**The passage annotated.** Free carriers of density $n$ and effective mass $m^*$ screen a suddenly created core hole and leave plasmon satellites in the core-level spectrum. With

$$\omega_p^2=\frac{4\pi n e^2}{\varepsilon_\infty m^*},\qquad q_c=\frac{\omega_p}{v_F},\qquad a=\frac{e^2q_c}{\pi\varepsilon_\infty\hbar\omega_p}=\frac{e^2}{\pi\varepsilon_\infty\hbar v_F},$$

the satellite energy scales as $n^{1/2}$ and the satellite intensity relative to the main line scales as $n^{-1/3}$.

**Conventions.** The symbol $e^2$ stands for $q_e^2/(4\pi\varepsilon_0)$, where $q_e$ is the elementary charge. The number $\varepsilon_\infty$ is the relative permittivity of the bound electrons, and the lattice is held fixed. The carriers fill one isotropic parabolic band with twofold spin degeneracy at zero temperature. The core hole is a point charge $+q_e$ at the origin, switched on instantly. The photoelectron does not interact with the carriers, so every loss below is intrinsic. Plasmons are the only excitations kept. Intensities are integrated over each line, and satellite energies are counted from the main line towards higher binding energy.

## 1. Beside "screen a core hole": where the coupling comes from

**Problem.** Treat the carriers as a charged fluid in a periodic volume $V$. Find the force that the core hole exerts on one plasmon mode, and from it the dimensionless strength $a_q=F^2/(2\hbar\omega_p^3)$, shared equally between $\mathbf q$ and $-\mathbf q$.

**Solution.** A longitudinal standing wave displaces the fluid by

$$\boldsymbol\xi=-\hat{\mathbf q}\,Q\sqrt{\frac{2}{Vnm^*}}\,\sin(\mathbf q\cdot\mathbf r).$$

The prefactor makes the kinetic energy $\tfrac12 nm^*\int\dot{\boldsymbol\xi}^2\,d^3r$ equal to $\tfrac12\dot Q^2$. The density change follows from continuity:

$$\delta n=-n\nabla\cdot\boldsymbol\xi=qQ\sqrt{\frac{2n}{Vm^*}}\,\cos(\mathbf q\cdot\mathbf r).$$

A density wave of wave number $q$ has the Coulomb factor $4\pi e^2/(\varepsilon_\infty q^2)$. Since $\cos^2$ averages to $1/2$, the self-energy of the wave is

$$\frac12\,\frac{4\pi e^2}{\varepsilon_\infty q^2}\,\frac{2nq^2Q^2}{Vm^*}\,\frac V2=\frac12\omega_p^2Q^2 .$$

The mode is therefore an oscillator of frequency $\omega_p$ for every $q$. The hole attracts the carriers and adds the energy $-FQ$, where

$$F=\frac{4\pi e^2}{\varepsilon_\infty q}\sqrt{\frac{2n}{Vm^*}},\qquad F^2=\frac{4\pi e^2}{\varepsilon_\infty q^2}\,\frac{2\omega_p^2}{V}.$$

The partner mode, with $\delta n\propto\sin(\mathbf q\cdot\mathbf r)$, produces no potential at the origin and is not driven. One driven mode thus serves the pair $(\mathbf q,-\mathbf q)$. Half of $F^2/(2\hbar\omega_p^3)$ belongs to each wave vector:

$$a_q=\frac{2\pi e^2}{\varepsilon_\infty V q^2\hbar\omega_p}.$$

The single factor $1/\varepsilon_\infty$ is the net result of two factors in $F^2$, one of which is absorbed in $\omega_p^2$.

## 2. Beside "relative intensity": relative to what

**Problem.** An oscillator of frequency $\omega$ in its ground state suddenly feels the extra energy $-FQ$. Find the probability of ending with $k$ quanta, extend it to many modes of equal frequency, and identify the ratio of the first satellite to the main line.

**Solution.** Completing the square gives

$$\tfrac12\omega^2Q^2-FQ=\tfrac12\omega^2(Q-Q_0)^2-\frac{F^2}{2\omega^2},\qquad Q_0=\frac{F}{\omega^2}.$$

The old annihilation operator $b$ and the new one $b'$ differ by a number:

$$b'=b-d,\qquad d=Q_0\sqrt{\frac{\omega}{2\hbar}},\qquad d^2=\frac{F^2}{2\hbar\omega^3}.$$

The initial state obeys $b|0\rangle=0$, hence $b'|0\rangle=-d|0\rangle$. Its amplitudes $c_k$ on the new levels satisfy $\sqrt{k+1}\,c_{k+1}=-d\,c_k$. Normalisation then yields

$$P_k=e^{-d^2}\frac{d^{2k}}{k!}.$$

For two modes with strengths $a_1$ and $a_2$, the probability of $k$ quanta in total is

$$e^{-a_1-a_2}\sum_{j=0}^{k}\frac{a_1^{\,j}a_2^{\,k-j}}{j!\,(k-j)!}=e^{-(a_1+a_2)}\frac{(a_1+a_2)^k}{k!}.$$

Adding modes one by one repeats this step, so the total follows the same law with $a=\sum_q a_q$. The line with $k$ plasmons lies $k\hbar\omega_p$ above the main line in binding energy. Its intensity $I_k$ obeys

$$\frac{I_1}{I_0}=a,\qquad \frac{I_2}{I_0}=\frac{a^2}{2},\qquad \frac{I_1}{\sum_kI_k}=a\,e^{-a}.$$

The strength $a$ is the ratio to the main line. It is not the fraction of the total spectrum.

The same algebra fixes the energy balance. Relaxation lowers the binding energy of the main line by $\sum F^2/(2\omega_p^2)=a\hbar\omega_p$, summed over driven modes. The mean loss $\sum_k k\hbar\omega_pP_k$ is also $a\hbar\omega_p$, so the centroid of the whole spectrum stays at the unrelaxed binding energy.

## 3. Beside "$q_c$": the sum and its upper limit

**Problem.** Sum $a_q$ over all wave vectors up to $q_c$. State what the choice $q_c=\omega_p/v_F$ means, and show which part of the density exponent comes from it.

**Solution.** For large $V$ the sum becomes an integral:

$$a=\frac{V}{(2\pi)^3}\int_0^{q_c}4\pi q^2\,\frac{2\pi e^2}{\varepsilon_\infty Vq^2\hbar\omega_p}\,dq=\frac{e^2q_c}{\pi\varepsilon_\infty\hbar\omega_p}.$$

The factor $q^2$ of the shell cancels the $1/q^2$ of the coupling. Each interval $dq$ contributes equally, and $a$ is proportional to the cutoff.

The phase velocity of the plasmon is $\omega_p/q$. For $q<\omega_p/v_F$ it exceeds $v_F$, and no carrier of the filled Fermi sphere travels in step with the wave. The cutoff marks the wave number at which this protection ends. Inserting it gives

$$a=\frac{e^2}{\pi\varepsilon_\infty\hbar v_F}.$$

The plasmon frequency has dropped out. The exponent depends on this choice:

| Cutoff | $a$ varies as |
|---|---|
| $q_c$ independent of $n$ | $n^{-1/2}$ |
| $q_c\propto k_F$ | $n^{-1/6}$ |
| $q_c=\omega_p/v_F$ | $n^{-1/3}$ |

The entries follow from $\omega_p\propto n^{1/2}$ and $k_F\propto v_F\propto n^{1/3}$ at fixed $m^*$ and $\varepsilon_\infty$.

## 4. Beside "scales as": the density parameter and the exponents

**Problem.** Express $a$ by the carrier spacing measured in effective Bohr radii. Then find the density exponents of the satellite energy, of $I_1/I_0$ and of $I_1/\sum_k I_k$, and eliminate the density between the first two quantities.

**Solution.** Define

$$a_B^*=\frac{\varepsilon_\infty\hbar^2}{m^*e^2},\qquad r_s^*=\frac{1}{a_B^*}\left(\frac{3}{4\pi n}\right)^{1/3}.$$

With $v_F=\hbar k_F/m^*$ and $k_F=(3\pi^2n)^{1/3}$,

$$a=\frac{1}{\pi a_B^*k_F}=\frac1\pi\left(\frac{4}{9\pi}\right)^{1/3}r_s^* .$$

The numerical coefficient of $r_s^*$ is 0.166. At fixed $m^*$ and $\varepsilon_\infty$ the logarithmic slopes are

$$\frac{d\ln\omega_p}{d\ln n}=\frac12,\qquad \frac{d\ln(I_1/I_0)}{d\ln n}=-\frac13,\qquad \frac{d\ln(a e^{-a})}{d\ln n}=-\frac{1-a}{3}.$$

The third slope is not constant. Normalising the satellite to the whole spectrum therefore replaces the power law by a curve.

To remove $n$, combine $a^3\propto k_F^{-3}$ with $\omega_p^2\propto n$, and use $n/k_F^3=1/(3\pi^2)$:

$$a^3(\hbar\omega_p)^2=\frac{4m^{*2}e^8}{3\pi^4\varepsilon_\infty^4\hbar^4}=\frac{16}{3\pi^4}\,(\mathrm{Ry}^*)^2,\qquad \mathrm{Ry}^*=\frac{m^*e^4}{2\varepsilon_\infty^2\hbar^2}.$$

Solving for the effective Rydberg energy gives

$$\mathrm{Ry}^*=\frac{\sqrt3\,\pi^2}{4}\,a^{3/2}\,\hbar\omega_p .$$

Within the model, one satellite energy and one intensity ratio determine $\mathrm{Ry}^*$ without knowledge of the carrier density.

## 5. Beside "plasmon energy": does dispersion spoil the powers?

**Problem.** Give the fluid a pressure term, so that $\omega_q^2=\omega_p^2+\beta^2q^2$ with $\beta^2=\tfrac35v_F^2$. Keep $q_c=\omega_p/v_F$. Find the new strength $a_{\rm d}$ and the mean energy of the one-plasmon satellite.

**Solution.** The pressure changes the restoring force of a mode. The force $F$ from the hole is unchanged and still contains $\omega_p^2$. Replacing $\omega_p^3$ by $\omega_q^3$ in the denominator of the strength gives

$$a_q=\frac{2\pi e^2\,\omega_p^2}{\varepsilon_\infty Vq^2\hbar\,\omega_q^3}.$$

Let $t=qv_F/\omega_p$, so that $\omega_q=\omega_p\sqrt{1+\tfrac35t^2}$ and the cutoff is $t=1$. Then

$$\frac{a_{\rm d}}{a}=\int_0^1\frac{dt}{(1+\tfrac35t^2)^{3/2}}=\frac{1}{\sqrt{1+\tfrac35}} .$$

The value is 0.791. The one-plasmon satellite is now a band from $\hbar\omega_p$ to $\hbar\omega_p\sqrt{1+\tfrac35}$. Its mean energy weights each $\hbar\omega_q$ with $a_q$:

$$\frac{\langle\hbar\omega_q\rangle}{\hbar\omega_p}=\sqrt{1+\tfrac35}\;\int_0^1\frac{dt}{1+\tfrac35t^2}=\sqrt{1+\tfrac35}\;\frac{\arctan\sqrt{3/5}}{\sqrt{3/5}} .$$

This ratio is 1.08. Both corrections are pure numbers, because the dispersion and the cutoff share the length $v_F/\omega_p$. They change the prefactors and leave the exponents $1/2$ and $-1/3$ intact. The ratio $I_1/I_0$ still equals the summed strength, since the probability of one quantum in any mode is $e^{-a_{\rm d}}\sum_qa_q$.

## 6. Beside "$\omega_p/v_F$" again: the pair-continuum edge

**Problem.** Return to the flat plasmon. Replace the cutoff by the wave number at which $\hbar\omega_p$ meets the upper edge of the electron–hole continuum. Find the strength $a_{\rm e}$ and its local density exponent.

**Solution.** A carrier with wave vector $\mathbf k$ that takes up $\mathbf q$ gains $\hbar^2(2\mathbf k\cdot\mathbf q+q^2)/(2m^*)$. The largest gain occurs for $\mathbf k$ parallel to $\mathbf q$ with $k=k_F$. The crossing condition is

$$\hbar\omega_p=\hbar v_Fq+\frac{\hbar^2q^2}{2m^*}.$$

With $y=q/k_F$ and $w=m^*\omega_p/(\hbar k_F^2)$ it reads $w=y+y^2/2$, and its positive root is $y=\sqrt{1+2w}-1$. The earlier cutoff corresponds to $y=w$, which drops the term $y^2/2$. Since $a$ is proportional to the cutoff,

$$a_{\rm e}=a\,\frac{\sqrt{1+2w}-1}{w}.$$

The parameter $w$ is tied to $a$:

$$w^2=\frac{4\pi ne^2m^*}{\varepsilon_\infty\hbar^2k_F^4}=\frac{4}{3\pi a_B^*k_F}=\frac{4a}{3}.$$

Hence $a_{\rm e}=\tfrac34w(\sqrt{1+2w}-1)$. Because $w\propto n^{-1/6}$,

$$\frac{d\ln a_{\rm e}}{d\ln n}=-\frac14-\frac{1}{12\sqrt{1+2w}} .$$

The slope lies between $-1/3$, reached as $w\to0$ at high density, and $-1/4$, approached as $w\to\infty$ at low density. The power $-1/3$ thus belongs to the cutoff $\omega_p/v_F$, and the continuum edge recovers it in the dense limit.

## 7. Beside "doped oxides": a model of La-doped BaSnO$_3$

**Problem.** Consider La$_x$Ba$_{1-x}$SnO$_3$ with $x=$ 0.01 and $x=$ 0.08. Assume a cubic cell with one formula unit and edge 0.41 nm, an effective mass $m^*=$ 0.2 $m_e$, and $\varepsilon_\infty=$ 4. Assume also that each La atom supplies one free carrier and that these parameters do not change with $x$. Find the satellite energies and intensities, check the scaling, and test it against the other cutoff.

**Solution.** With cell edge $\ell$ the carrier density is $n=x/\ell^3$. The formulas of comments 2 to 4 give the following values for the model with a flat plasmon and $q_c=\omega_p/v_F$.

| Quantity | $x=$ 0.01 | $x=$ 0.08 |
|---|---|---|
| $n$ (cm$^{-3}$) | 1.45 × 10²⁰ | 1.16 × 10²¹ |
| $k_F$ (nm$^{-1}$) | 1.63 | 3.25 |
| $r_s^*$ | 1.12 | 0.558 |
| $\hbar\omega_p$ (eV) | 0.500 | 1.41 |
| $I_1/I_0=a$ | 0.185 | 0.0925 |
| $I_2/I_0=a^2/2$ | 0.0171 | 0.00428 |
| $I_1/\sum_kI_k=ae^{-a}$ | 0.154 | 0.0843 |
| $a\hbar\omega_p$ (meV) | 92.5 | 131 |

The density rises by a factor of 8. The satellite energy therefore grows by $8^{1/2}$, which is 2.83, while $I_1/I_0$ falls by $8^{1/3}=2$. The satellite moves away from the main line and weakens relative to it. The relaxation shift $a\hbar\omega_p$ combines both powers and grows as $n^{1/6}$, here by a factor of 1.41.

The fraction $ae^{-a}$ falls by a factor of 1.82, which is less than 2. A fit of this fraction to a power of $n$ would return a weaker exponent than $-1/3$, although the underlying strength obeys the scaling law.

The La content $x$ is varied in the plot, which shows both measures of the satellite intensity on logarithmic axes for the flat plasmon with $q_c=\omega_p/v_F$, at fixed $\ell=$ 0.41 nm, $m^*=$ 0.2 $m_e$ and $\varepsilon_\infty=$ 4. The ratio to the main line follows a straight line, the power law $n^{-1/3}$. The fraction of the whole spectrum bends away below it towards low doping, where $a$ is larger.

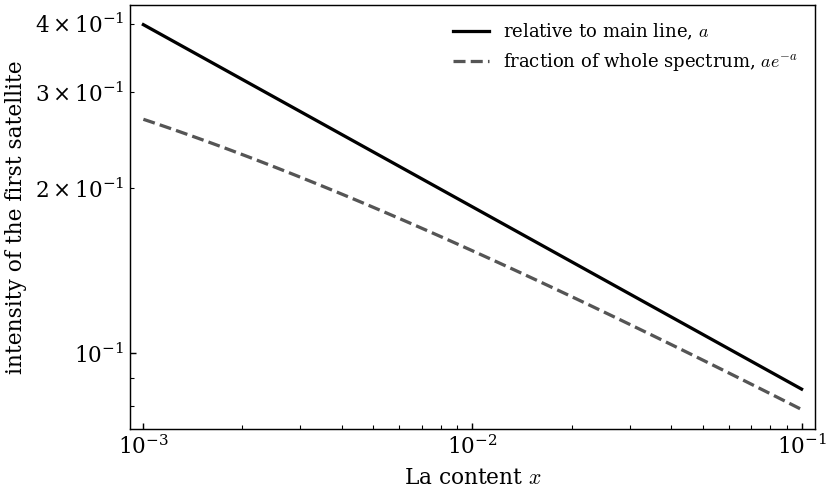

The density-free relation of comment 4 supplies a cross-check. Either column yields $\mathrm{Ry}^*=$ 0.170 eV, in agreement with $m^*e^4/(2\varepsilon_\infty^2\hbar^2)$ for the assumed parameters.

With the continuum-edge cutoff of comment 6, the strengths become 0.153 and 0.0803. Their ratio is 1.91 instead of 2, and the mean exponent between the two compositions is −0.311. With the dispersion of comment 5 and the cutoff $\omega_p/v_F$, both strengths shrink by the common factor 0.791, to 0.146 and 0.0731, and their ratio remains 2.

For this model of La-doped BaSnO$_3$, the result is

$$\hbar\omega_p\propto n^{1/2},\qquad \frac{I_1}{I_0}=\frac1\pi\left(\frac4{9\pi}\right)^{1/3}r_s^*\propto n^{-1/3},$$

under the premises of a fixed effective mass, a fixed $\varepsilon_\infty$, purely intrinsic losses and the cutoff $q_c=\omega_p/v_F$.